\section{Response of a Cahn--Hilliard nucleus}

\subsection*{Model and question}

A model semiconductor alloy A$_{1-c}$B$_c$ has the free energy per volume
\begin{equation}
f(c)=n\left\{\Omega c(1-c)+k_BT\left[c\ln c+(1-c)\ln(1-c)\right]\right\},
\end{equation}
with an assumed interaction energy $\Omega$ of 0.2 eV and an assumed density $n$ of mixing sites of 4 × 10²² cm$^{-3}$. The gradient energy per volume is $K|\nabla c|^2$, with $K$ assumed to be 10⁻¹⁰ J/m. These three parameters do not depend on temperature or composition, and elastic energy is excluded. The infinite matrix has a composition $c_0$ between the B-poor binodal $c_b$ and the B-poor spinodal $c_s$.

At 900 K let $c_0=c_s-\delta$ with $\delta$ = 0.004. How do the central excess $c(0)-c_0$, the radius at half this excess, and the barrier $W^*$ change if
\begin{itemize}
\item[(a)] B is added until $\delta$ is halved;
\item[(b)] $K$ is doubled;
\item[(c)] the temperature rises by 4 K at fixed $c_0$;
\item[(d)] the matrix instead starts near the binodal, at $c_0=c_b+\eta$ with $\eta$ = 0.004, and B is added until $\eta$ is doubled?
\end{itemize}

\subsection*{The critical profile}

The work of forming a fluctuation in $d$ dimensions is
\begin{equation}
W=\int\left[\Delta f+K|\nabla c|^2\right]d^dr,\qquad
\Delta f=f(c)-f(c_0)-(c-c_0)f'(c_0).
\end{equation}
It is an energy for $d=3$ and an energy per length for $d=2$. Its stationary radial profile obeys, for $d=3$,
\begin{equation}
K\left(2c''+\frac{4}{r}c'\right)=f'(c)-f'(c_0),
\end{equation}
with $c'(0)=0$ and $c\to c_0$ at infinity. Stretching this profile by a factor $\lambda$ multiplies the two parts of $W$ by $\lambda^d$ and $\lambda^{d-2}$. Stationarity at $\lambda=1$ gives $d\int\Delta f\,d^dr=-(d-2)\int K|\nabla c|^2d^dr$, hence
\begin{equation}
W^*=\frac{2}{d}\int K|\nabla c|^2\,d^dr .
\end{equation}

The condition $f''(c_s)=0$ gives
\begin{equation}
c_s=\frac12\left(1-\sqrt{1-\frac{2k_BT}{\Omega}}\right),\qquad
g\equiv-f'''(c_s)=\frac{4n\Omega^2}{k_BT}(1-2c_s)>0 .
\end{equation}
For $u=c-c_0$ of order $\delta$, the leading terms are $\Delta f=g(\delta u^2/2-u^3/6)$. Setting
\begin{equation}
u=2\delta\,\varphi(r/\ell),\qquad \ell=\sqrt{\frac{K}{g\delta/2}}
\end{equation}
turns the profile equation into $\nabla^2\varphi=\varphi-\varphi^2$, which contains no material parameter. With its positive decaying radial solution for $d\le3$ and $J_d=\int|\nabla\varphi|^2d^dx$,
\begin{equation}
W^*=\frac{8J_d}{d}K\delta^2\ell^{d-2}
\propto K^{d/2}g^{1-d/2}\delta^{3-d/2}.
\end{equation}
The excess therefore scales as $\delta$ and the radius as $\delta^{-1/2}$. For $d=3$, $W^*\propto K^{3/2}g^{-1/2}\delta^{3/2}$.

Near the binodal, $\eta\to0$ and the driving force vanishes, so the radius diverges and the interface becomes flat on the scale of its width. Since $f$ is symmetric about $c=1/2$, $f'(c_b)=0$. The flat profile satisfies $K(c')^2=f(c)-f(c_b)$, so the interface energy and the leading driving force are
\begin{equation}
\sigma=2\int_{c_b}^{1-c_b}\sqrt{K[f(c)-f(c_b)]}\,dc,\qquad
\Delta g=f''(c_b)(1-2c_b)\eta .
\end{equation}
Maximizing $4\pi R^2\sigma-\frac43\pi R^3\Delta g$ gives
\begin{equation}
R^*=\frac{2\sigma}{\Delta g},\qquad W^*=\frac{16\pi\sigma^3}{3\Delta g^2}.
\end{equation}
Half of $\sigma$ is gradient energy, so the virial identity gives the same barrier, $\frac23(\sigma/2)4\pi R^{*2}$.

\subsection*{Prediction by reasoning}

(a) A smaller $\delta$ weakens the restoring curvature $f''(c_0)$. The excess falls, the radius grows and the barrier falls.

(b) $K$ sets the length scale but leaves $\Delta f$ unchanged. The excess stays fixed, while radius and barrier rise.

(c) Heating moves $c_s$ towards $1/2$, away from the fixed $c_0$. Thus $\delta$ rises and $g$ falls, so excess and barrier rise. The curvature $f''(c_0)=n[k_BT/(c_0(1-c_0))-2\Omega]$ also rises, so the radius shrinks.

(d) The driving force rises while $\sigma$ stays fixed. Radius and barrier fall; the excess stays at $1-2c_b$ to leading order.

\subsection*{Prediction by calculation}

Initially $c_s$ = 0.2631 and $\ell$ = 2.83 nm. Heating raises $\delta$ to 0.00583 and reduces $\ell$ to 2.36 nm. In case (d), $R^*$ falls from 17.5 nm to 8.73 nm. The leading-order formulas for $d=3$ give these factors, new value over old:

\begin{center}
\begin{tabular}{lccc}
Change & Excess & Radius & Barrier\\
\hline
(a) $\delta$ halved & 0.500 & 1.41 & 0.354\\
(b) $K$ doubled & 1.00 & 1.41 & 2.83\\
(c) $T$ raised & 1.46 & 0.834 & 1.77\\
(d) $\eta$ doubled & 1.00 & 0.500 & 0.250
\end{tabular}
\end{center}

Adding B lowers the barrier in both limits, but it enlarges the nucleus near the spinodal and shrinks it near the binodal. If the profile is uniform through a film, $d=2$ applies, and change (a) divides the barrier by 4.

The increase of $c_0$ by added B is varied in the plot of the leading-order radius and barrier for $d=3$, each relative to its initial value, with $T$ = 900 K and $K$ held fixed. The starting points are $\delta$ = 0.004 near the spinodal and $\eta$ = 0.004 near the binodal. Both barriers fall, while the radius grows near the spinodal and shrinks near the binodal.

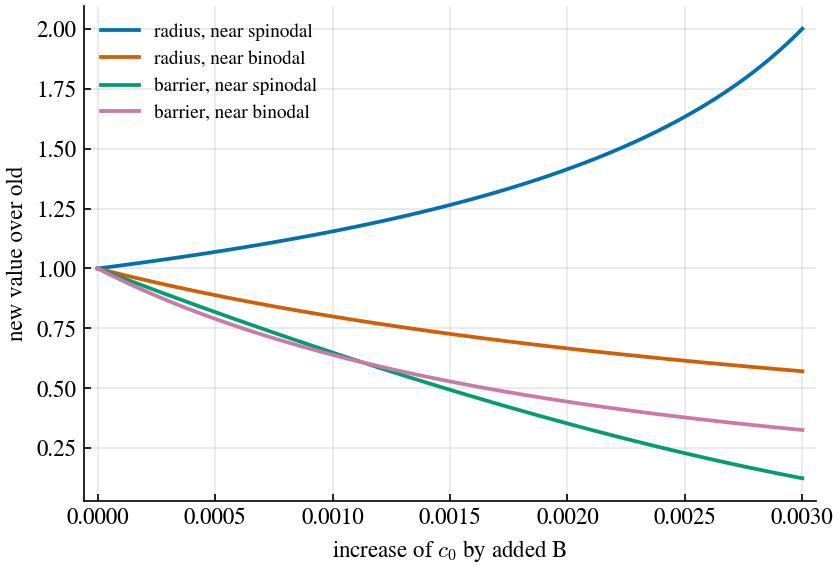

